# Where does the Porter–Thomas power law come from, and what does it do to H + O₂ falloff?

## Question

I want to describe $\mathrm{H+O_2+N_2\to HO_2+N_2}$ through individual $\mathrm{HO_2^*}$ resonances, each with its own decay rate, in place of one RRKM rate at each energy. Suppose every resonance decays into $\nu$ equivalent channels with Gaussian amplitudes. How do I get from there to a power-law survival probability and a pressure-dependent, collision-averaged rate? And if that rate goes to zero at zero pressure for $\nu\le2$, does the termolecular recombination coefficient vanish with it?

## Answer

The power law is an average of exponentials over a distribution of rates, and the collision-averaged rate follows from its Laplace transform. The termolecular coefficient does not vanish: the spread of rates lowers the falloff curve between its two limits and leaves both limits unchanged.

### Premises

1. **Isolated resonances.** Take $M$ resonances of equal total angular momentum and symmetry, in an energy window narrow compared with $k_BT$. Their widths $\hbar k$ are small compared with their spacing, and each population decays exponentially at its own rate $k$. The number $M$ is large enough that an average over resonances, $\langle\cdots\rangle$, can be replaced by an average over a distribution. Write $\bar k=\langle k\rangle$.

2. **Equal Gaussian channels.** The rate is a sum over $\nu$ open channels, $k=\sum_{c=1}^{\nu}y_c^2$. The amplitudes $y_c$ are real, independent Gaussian variables with zero mean and a common variance, which must then equal $\bar k/\nu$.

3. **Strong collisions.** Collisions turn every resonance into stable $\mathrm{HO_2}$ at the same rate $\omega$, proportional to the $\mathrm{N_2}$ density. They neither transfer population between resonances nor re-excite the product.

4. **Equal preparation.** The survival probability $N(t)$ refers to equal initial populations of all resonances, with no coherence between them.

The abbreviations used throughout are

$$a=\frac{\nu}{2},\qquad x=\frac{\omega}{\bar k},\qquad z=ax .$$

### 1. The distribution of rates

By premise 2, the vector $(y_1,\dots,y_\nu)$ has a density proportional to $\exp(-ar^2/\bar k)$, where $r$ is its length and $k=r^2$. A spherical shell in $\nu$ dimensions has a volume proportional to $r^{\nu-1}dr=\tfrac12k^{a-1}dk$. The density of $k$ is therefore proportional to $k^{a-1}e^{-ak/\bar k}$. Normalising it with

$$\int_0^\infty k^{b-1}e^{-\lambda k}\,dk=\frac{\Gamma(b)}{\lambda^{b}}\qquad(b,\lambda>0)\tag{1}$$

gives

$$P(k)=\frac{1}{\Gamma(a)}\left(\frac{a}{\bar k}\right)^{a}k^{a-1}e^{-ak/\bar k}.\tag{2}$$

This is a scaled chi-square distribution with $\nu$ degrees of freedom; the case $\nu=1$ is the Porter–Thomas distribution. Applying (1) again, the moments are

$$\langle k^n\rangle=\left(\frac{\bar k}{a}\right)^{n}\frac{\Gamma(a+n)}{\Gamma(a)}\qquad(n>-a).$$

In particular $\langle k^2\rangle=\bar k^2(a+1)/a$, so the variance is

$$\langle k^2\rangle-\bar k^2=\frac{2\bar k^2}{\nu}.\tag{3}$$

### 2. Survival without collisions

By premises 1 and 4, $N(t)=\langle e^{-kt}\rangle$. This is integral (1) with $b=a$ and $\lambda=a/\bar k+t$:

$$N(t)=\frac{(a/\bar k)^a}{(a/\bar k+t)^a}=\boxed{\left(1+\frac{2\bar kt}{\nu}\right)^{-\nu/2}}\tag{4}$$

The decay rate of the survivors, $-d\ln N/dt=\bar k/(1+\bar kt/a)$, starts at $\bar k$ and falls, because the fast resonances empty first. For $\bar kt\gg a$ the survival probability is proportional to $t^{-\nu/2}$. For $\nu\to\infty$ at fixed $\bar k$ and $t$, the variance (3) vanishes and (4) becomes the single exponential $e^{-\bar kt}$.

### 3. The collision-averaged rate

With collisions, a resonance is still present at time $t$ with probability $e^{-(k+\omega)t}$. Multiplying by $\omega$ or by $k$, integrating over time and averaging gives the stabilisation yield $S$ and the dissociation yield $D$:

$$S=\left\langle\frac{\omega}{k+\omega}\right\rangle=\omega\tilde N(\omega),\qquad D=\left\langle\frac{k}{k+\omega}\right\rangle=1-S,\tag{5}$$

where $\tilde N(\omega)=\int_0^\infty N(t)e^{-\omega t}dt$.

If all resonances had the same rate $k$, the ratio $D/S$ would be $k/\omega$. Define the collision-averaged rate as the single rate that reproduces the actual ratio:

$$k_{\rm eff}(\omega)\equiv\omega\frac DS=\boxed{\frac{1}{\tilde N(\omega)}-\omega}\tag{6}$$

To evaluate it, insert (4) and substitute $u=1+\bar kt/a$, so that $\omega t=z(u-1)$:

$$\tilde N=\frac{a}{\bar k}\,e^{z}E_a(z),\qquad E_b(z)\equiv\int_1^\infty u^{-b}e^{-zu}\,du .$$

Integration by parts gives $aE_{a+1}(z)=e^{-z}-zE_a(z)$. The yields (5) then become

$$S=ze^zE_a(z),\qquad D=ae^zE_{a+1}(z).\tag{7}$$

Since $\omega a/z=\bar k$, definition (6) reduces to

$$\boxed{k_{\rm eff}(\omega)=\bar k\,\frac{E_{a+1}(z)}{E_a(z)}}\tag{8}$$

### 4. Pressure dependence

**The rate rises with pressure.** From $dE_b/dz=-E_{b-1}$,

$$\frac{d}{dz}\frac{E_{a+1}}{E_a}=\frac{E_{a+1}E_{a-1}}{E_a^2}-1>0 .$$

The inequality is the Cauchy–Schwarz inequality for the functions $u^{1/2}$ and $u^{-1/2}$ with weight $u^{-a}e^{-zu}$. It is strict because the two functions are not proportional.

**High pressure.** The substitution $u=1+v/z$ gives

$$ze^zE_b(z)=\int_0^\infty e^{-v}\left(1+\frac vz\right)^{-b}dv=1-\frac bz+O(z^{-2}).$$

The ratio in (8) is thus $1-1/z+O(z^{-2})$, and

$$k_{\rm eff}\simeq\bar k-\frac{2\bar k^2}{\nu\omega}\;\longrightarrow\;\bar k\qquad(\omega\to\infty).\tag{9}$$

**Zero pressure.** As $z\to0$, $E_b(z)$ tends to $1/(b-1)$ for $b>1$ and diverges for $b\le1$. The numerator $E_{a+1}$ therefore tends to $1/a$ for every $\nu$, while the denominator stays finite if $a>1$ and diverges otherwise:

$$\boxed{k_{\rm eff}(0)=\begin{cases}\bar k\,\dfrac{\nu-2}{\nu},&\nu>2,\\ 0,&\nu\le2.\end{cases}}\tag{10}$$

By (6), $k_{\rm eff}(0)$ is the reciprocal of the mean lifetime $\int_0^\infty N\,dt=\langle1/k\rangle$. It vanishes for $\nu\le2$ because the tail $t^{-\nu/2}$ is then not integrable.

**One channel.** For $\nu=1$, the substitution $zu=s^2$ gives $E_{1/2}(z)=\sqrt{\pi/z}\,\operatorname{erfc}\sqrt z$, and so

$$S=\sqrt{\frac{\pi x}{2}}\;e^{x/2}\operatorname{erfc}\sqrt{\frac x2}.\tag{11}$$

For $x\to0$ this gives $S\simeq\sqrt{\pi x/2}$ and $k_{\rm eff}\simeq\sqrt{2\bar k\omega/\pi}$.

### 5. Recombination

Recombination does not fill the resonances at equal rates, so replace premise 4 by the following. The reactants are thermal, all $\nu$ channels lead to $\mathrm{H+O_2}$, and the resonance concentrations $n_i$ are in a steady state.

Let $K$ be the equilibrium value of $n_i/([\mathrm H][\mathrm{O_2}])$. It is the same for all resonances in the window, because by premise 1 they share their degeneracy and Boltzmann factor. Detailed balance fixes the formation rate of resonance $i$ at $k_iK[\mathrm H][\mathrm{O_2}]$. Equating this to the loss rate $(k_i+\omega)n_i$ gives

$$n_i=\frac{k_i}{k_i+\omega}\,K[\mathrm H][\mathrm{O_2}].$$

Stable product forms at the rate $\omega\sum_in_i\equiv k_{\rm rec}[\mathrm H][\mathrm{O_2}]$. The sum is the average that defines $D$ in (5), and (6) gives $D=k_{\rm eff}/(k_{\rm eff}+\omega)$. Hence

$$k_{\rm rec}=MK\,\omega D=MK\,\frac{\omega\,k_{\rm eff}(\omega)}{\omega+k_{\rm eff}(\omega)}.\tag{12}$$

This is the Lindemann form with $k_{\rm eff}(\omega)$ in place of a constant decay rate.

At high pressure, (9) gives $k_{\rm rec}\to k_\infty=MK\bar k$. At low pressure, (7) gives $D\to1$, so $k_{\rm rec}\simeq MK\omega$ for every $\nu$. **The termolecular coefficient is independent of $\nu$.** Where $k_{\rm eff}$ vanishes, it does so more slowly than $\omega$, since $k_{\rm eff}/\omega=D/S\to\infty$.

Between the limits,

$$\frac{k_{\rm rec}}{k_\infty}=xD=\frac{x}{1+x}\,F,\qquad F=(1+x)D.\tag{13}$$

Here $x/(1+x)$ is the falloff curve for a single rate $\bar k$, and $F$ is the broadening factor. The function $k/(k+\omega)$ is strictly concave in $k$, so Jensen's inequality gives $D<1/(1+x)$. Thus $F<1$ at every finite, nonzero pressure, and $F\to1$ at both ends.

### 6. Numerical illustration: a model of H + O₂ in N₂

Represent $\mathrm{HO_2^*}$ by one window of resonances. Assume a mean decay rate $\bar k$ = 1.0 × 10¹⁰ s⁻¹, a level density $\rho$ = 4 per meV and a stabilisation cross section $\sigma$ = 0.1 nm². The results below belong to this model. Its ratio of mean width to spacing is $\hbar\bar k\rho$ = 0.026, small as premise 1 requires.

Treat the nitrogen as an ideal gas at pressure $p$ and $T$ = 300 K. With masses of 33 amu for $\mathrm{HO_2}$ and 28 amu for $\mathrm{N_2}$, and $\mu$ their reduced mass,

$$\omega=\sigma\bar v\,\frac{p}{k_BT},\qquad\bar v=\sqrt{\frac{8k_BT}{\pi\mu}} .$$

The mean relative speed is 648 m/s, and $\omega=\bar k$ at 6.40 bar. Equations (7), (8), (11) and (13) give the following for one and for four channels, at the same $\bar k$.

| $p$ (bar) | $x$ | $k_{\rm eff}/\bar k$, $\nu=1$ | $k_{\rm eff}/\bar k$, $\nu=4$ | $k_{\rm rec}/k_\infty$, single rate | $k_{\rm rec}/k_\infty$, $\nu=1$ | $k_{\rm rec}/k_\infty$, $\nu=4$ |
|---|---|---|---|---|---|---|
| 0.01 | 0.00156 | 0.0310 | 0.507 | 0.00156 | 0.00149 | 0.00156 |
| 0.1 | 0.0156 | 0.0943 | 0.536 | 0.0154 | 0.0134 | 0.0152 |
| 1 | 0.156 | 0.265 | 0.643 | 0.135 | 0.0983 | 0.126 |
| 10 | 1.56 | 0.599 | 0.843 | 0.610 | 0.433 | 0.548 |
| 100 | 15.6 | 0.901 | 0.972 | 0.940 | 0.852 | 0.915 |

At the lowest pressure, $k_{\rm eff}/\bar k$ for four channels is close to the limit $1/2$ of (10). For one channel it is close to $\sqrt{2x/\pi}$ = 0.0315, on its way to zero.

By (12), the recombination coefficient falls short of its low-pressure asymptote $MK\omega$ by the fraction $S$. At 0.01 bar this shortfall is 4.8% for one channel, against 0.16% for a single rate.

At $\omega=\bar k$ the broadening factor is 0.689 for one channel and 0.891 for four. The one-channel factor reaches its minimum, $F$ = 0.680, at 3.87 bar, where the Porter–Thomas spread puts the model's recombination coefficient 32% below the single-rate curve.

The broadening factor $F$ of (13) is plotted against the nitrogen pressure for one, two and four channels, all at $\bar k$ = 1.0 × 10¹⁰ s⁻¹, $\sigma$ = 0.1 nm² and $T$ = 300 K. The dip lies near $\omega=\bar k$ and is deeper for fewer channels, whose rates are more widely spread. Every curve returns towards $F=1$ at both ends, so the termolecular coefficient is unchanged even for $\nu\le2$, although one channel approaches that limit slowly, with $1-F\simeq\sqrt{\pi x/2}$.

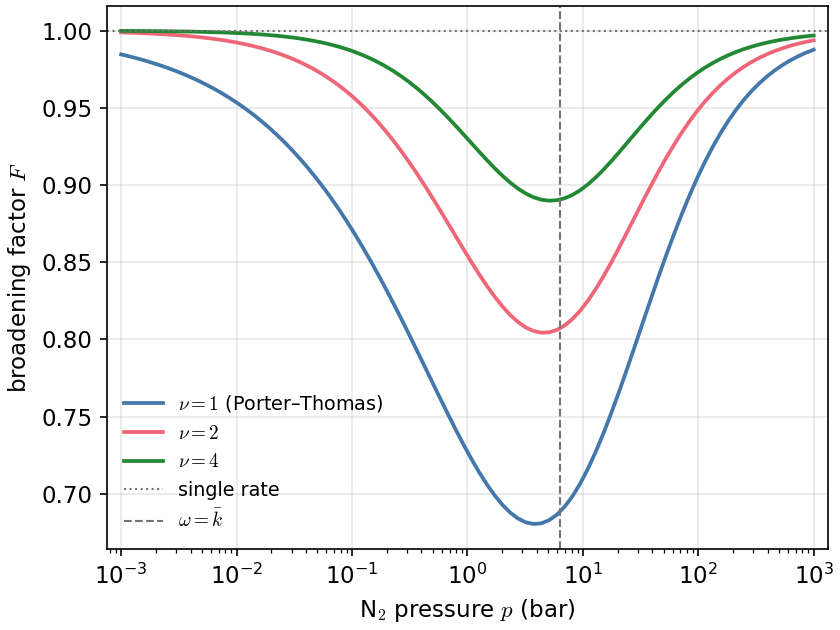

